Creep and the bonding pressure of an enclosed copper pad

PROBLEM

A copper pad lies in a dielectric cavity, with its top surface recessed below the bond plane. The facing wafer carries the mirror image of this pad. The dielectric surfaces are bonded, so each pad has its own closed cavity, bounded above by the mirror plane. The pad is stress-free at T₀. On heating it stays elastic until its surface reaches the bond plane at the closure temperature Tc. It is then heated to T and held there while it creeps at constant volume. Find the vertical pressure p on the bond plane before creep and after complete relaxation, and evaluate both for a model pad of nanotwinned copper.

PREMISES AND CONVENTIONS

1. Strains are small, and products of strains are dropped. Tensile stress and extension are positive. The z axis is normal to the bond plane, and p = −σz.

2. The cavity is rigid: stress does not deform it, and each of its dimensions grows with the linear expansion coefficient α_d of the dielectric. The bonded interface does not open.

3. The pad is elastically isotropic with Young's modulus E > 0 and Poisson's ratio 0 < ν < 1/2. Its expansion coefficient is α_Cu, and Δα = α_Cu − α_d > 0. All these constants are independent of temperature.

4. At T₀ the pad touches the side walls and the floor without stress. The walls, the floor and the bond plane transmit pressure but no shear. The top surface carries no traction before closure. Stress and strain are taken as uniform in the pad, with σx = σy and no shear components on these axes.

5. The temperatures satisfy T₀ < Tc ≤ T.

6. Creep conserves volume and is driven by the stress difference q = σz − σx. If c is the vertical creep strain, the lateral creep strains are −c/2 each, and dc/dt = r(q). The function r is continuous, vanishes at q = 0 and otherwise has the sign of q. Creep starts once T is reached, and the hold lasts until q has relaxed to zero.

The elastic strains are called ex, ey and ez. Hooke's law reads

ex = [σx − ν(σy + σz)]/E, and cyclically for ey and ez. (1)

Adding the three equations gives the relation between mean stress and elastic volume strain:

(σx + σy + σz)/3 = K(ex + ey + ez), K = E/[3(1 − 2ν)]. (2)

Subtracting the equation for ex from that for ez gives

σz − σx = 2G(ez − ex), G = E/[2(1 + ν)]. (3)

SOLUTION

Step 1. Elastic heating from T₀ to Tc

The side walls force the lateral strain of the pad to equal that of the cavity. The total strain of the pad is the sum of its elastic and thermal strains, so

ex + α_Cu(Tc − T₀) = α_d(Tc − T₀),
ex = ey = −Δα(Tc − T₀). (4)

The top is free, hence σz = 0. With σx = σy, equation (1) becomes ex = (1 − ν)σx/E. Therefore

σx = σy = −B, B = EΔα(Tc − T₀)/(1 − ν). (5)

The pad is compressed laterally, while its vertical pressure is zero. Equation (1) also gives the vertical elastic strain:

ez = 2νB/E = 2νΔα(Tc − T₀)/(1 − ν). (6)

Step 2. The recess that closes at Tc

Let h be the pad height and d the recess depth, both at T₀. At closure the heights of pad and cavity agree:

h[1 + α_Cu(Tc − T₀) + ez] = (h + d)[1 + α_d(Tc − T₀)].

To first order in d/h and the strains, this gives d/h = Δα(Tc − T₀) + ez. Inserting (6) and using 1 + 2ν/(1 − ν) = (1 + ν)/(1 − ν) gives

d/h = [(1 + ν)/(1 − ν)] Δα(Tc − T₀). (7)

Solved for the closure temperature, this is

Tc = T₀ + (d/h)(1 − ν)/[(1 + ν)Δα]. (8)

Step 3. Heating from Tc to T before creep

After closure the cavity fixes all three dimensions of the pad. A further temperature rise T − Tc therefore changes each elastic strain by the same amount, −Δα(T − Tc). By (3) the stress difference does not change. By (2) each normal stress changes by

−3Δα(T − Tc)K = −EΔα(T − Tc)/(1 − 2ν).

Define H = EΔα(T − Tc)/(1 − 2ν). The stresses before creep are then

σx = σy = −B − H, σz = −H. (9)

The pressure on the bond plane before creep is

p_before = H = EΔα(T − Tc)/(1 − 2ν). (10)

The stress difference is q = σz − σx = B > 0. The lateral compression thus exceeds the vertical compression by B.

Step 4. Creep at fixed temperature and fixed dimensions

At constant T the total strain and the thermal strain are both fixed. A creep strain must therefore be cancelled by an equal and opposite change of elastic strain. The vertical elastic strain changes by −c, and each lateral elastic strain by +c/2.

These three changes add to zero. By (2) the mean stress is constant during creep, and its value follows from (9):

(σx + σy + σz)/3 = −(2B/3 + H). (11)

The difference ez − ex changes by −3c/2, so (3) gives

q = B − 3Gc, dq/dt = −3G r(q). (12)

While q is positive, it decreases. It cannot pass below zero, because any negative q would increase. It therefore tends to a limit q* ≥ 0. If q* were positive, the rate dq/dt would tend to the negative value −3G r(q*), and q would fall below every bound. This contradicts q ≥ 0, so q* = 0.

Step 5. Pressure during and after creep

Since σx = σy = σz − q, the mean stress equals σz − 2q/3. With (11) this gives the pressure at every stage of creep:

p = H + (2/3)(B − q). (13)

At the start q = B, and (13) returns p = H. As q falls, p rises. In the relaxed state q = 0, all three normal stresses are equal, and

p = H + 2B/3.

Inserting B and H gives the result:

p = E(α_Cu − α_d) [ 2(Tc − T₀)/(3(1 − ν)) + (T − Tc)/(1 − 2ν) ]. (14)

Creep raises the vertical pressure by 2B/3 and lowers each lateral pressure by B/3. The sum of the three pressures is unchanged. The vertical creep strain at the end follows from (12) with q = 0:

c_end = B/(3G) = 2(1 + ν)Δα(Tc − T₀)/[3(1 − ν)]. (15)

It is positive: the creep strain is an extension along z, and the fixed cavity height turns it into additional vertical compression.

Step 6. Check by a volume balance

The relaxed pressure also follows without the intermediate stresses. Between T₀ and T, free thermal expansion would increase the volume of the pad relative to that of the cavity by the fraction 3Δα(T − T₀). The recess provides room for the fraction d/h. The remainder must be taken up by elastic compression, and creep contributes no volume. In the relaxed state the stress is a pure pressure, so (2) gives

p = K[3Δα(T − T₀) − d/h]. (16)

To compare this with (14), write T − T₀ = (T − Tc) + (Tc − T₀) and insert (7). The factor multiplying KΔα(Tc − T₀) is

3 − (1 + ν)/(1 − ν) = 2(1 − 2ν)/(1 − ν).

With K = E/[3(1 − 2ν)], the two contributions become EΔα(T − Tc)/(1 − 2ν) and 2EΔα(Tc − T₀)/[3(1 − ν)]. Equation (16) therefore agrees with (14).

Step 7. What the elastic premise contributes

Suppose instead that the pad relaxes completely before closure. With σz = 0 and q = 0, all its stresses vanish at closure. Heating from that closure temperature to T then produces the pressure H alone, and there is no stress difference left for creep to remove. For a given Tc, the term 2B/3 in (14) is thus the contribution of the lateral compression stored elastically up to closure.

NUMERICAL ILLUSTRATION: NANOTWINNED COPPER ELASTIC UNTIL CLOSURE

The model pad is assigned the constants of bulk copper. The compiled room-temperature values of Blaschke are C₁₁ = 168.3 GPa, C₁₂ = 121.2 GPa and C₄₄ = 75.7 GPa. The expansion coefficient is α_Cu = 16.5 ppm/K at 293 K (Kaye and Laby Online). Both sets are held constant up to T, as premise 3 requires.

The isotropic bulk modulus is K = (C₁₁ + 2C₁₂)/3 = 137 GPa. For the shear modulus the model assumes the mean of the Voigt and Reuss averages for randomly oriented cubic grains:

G_V = (C₁₁ − C₁₂ + 3C₄₄)/5 = 54.8 GPa,
G_R = 5(C₁₁ − C₁₂)C₄₄/[4C₄₄ + 3(C₁₁ − C₁₂)] = 40.1 GPa,
G = (G_V + G_R)/2 = 47.5 GPa.

From these follow

E = 9G/(3 + G/K) = 128 GPa,
ν = E/(2G) − 1 = 0.345.

The dielectric has an assumed expansion coefficient α_d = 0.5 ppm/K, so Δα = 16 ppm/K. The given conditions are T₀ = 300 K, T = 480 K, pad height h = 1000 nm and recess d = 4 nm.

Closure. Equation (8) gives Tc = 421.9 K, which lies between T₀ and T.

Elastic premise. At closure the lateral compression is B = 380 MPa. For the stress state (−B, −B, 0) the von Mises stress equals B. It lies below the assumed elastic limit of 600 MPa for the nanotwinned pad, so the model pad reaches closure elastically. Heating from Tc to T leaves q = B, and hence the von Mises stress, unchanged.

Before creep. Equation (10) gives p_before = 382 MPa.

Creep. The pressure rises by 2B/3 = 253 MPa, while the vertical creep strain reaches c_end = 0.267 %.

After creep. Equation (14) gives

p = 635 MPa.

The volume balance (16) gives 635 MPa, the same value. Creep supplies 39.9 % of the final bonding pressure. These pressures are results of the model pad with its assumed dielectric expansion, shear average and complete relaxation.

The plot below shows the pressure on the bond plane before and after creep as a function of the recess depth d, with T₀ = 300 K, T = 480 K and h = 1000 nm held fixed. Both pressures fall as the recess deepens, but the pressure before creep falls faster, so the gain from creep grows. At the right edge, where the pad closes only just below T, almost all of the final pressure comes from creep.

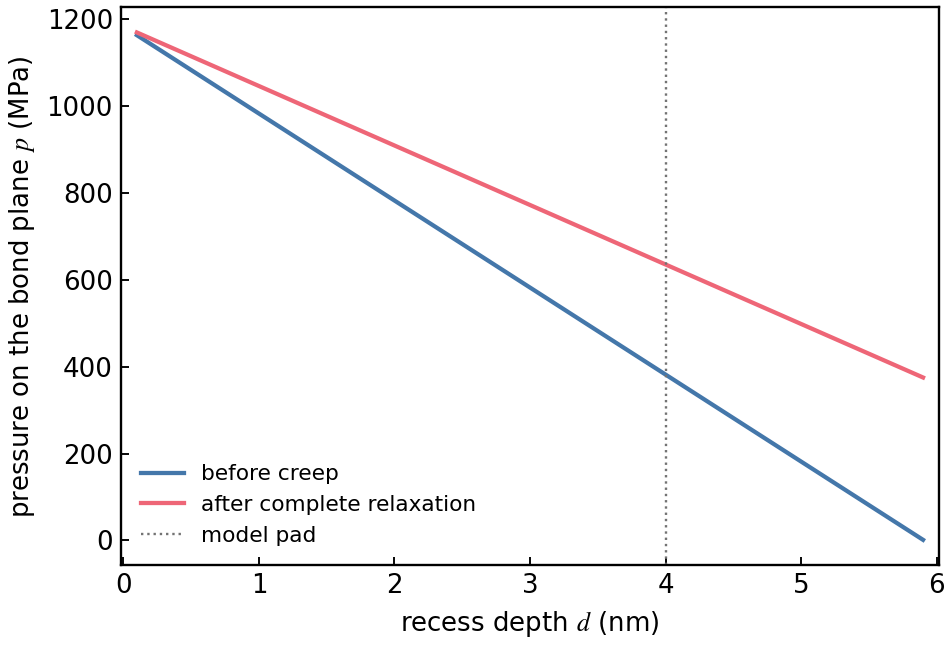

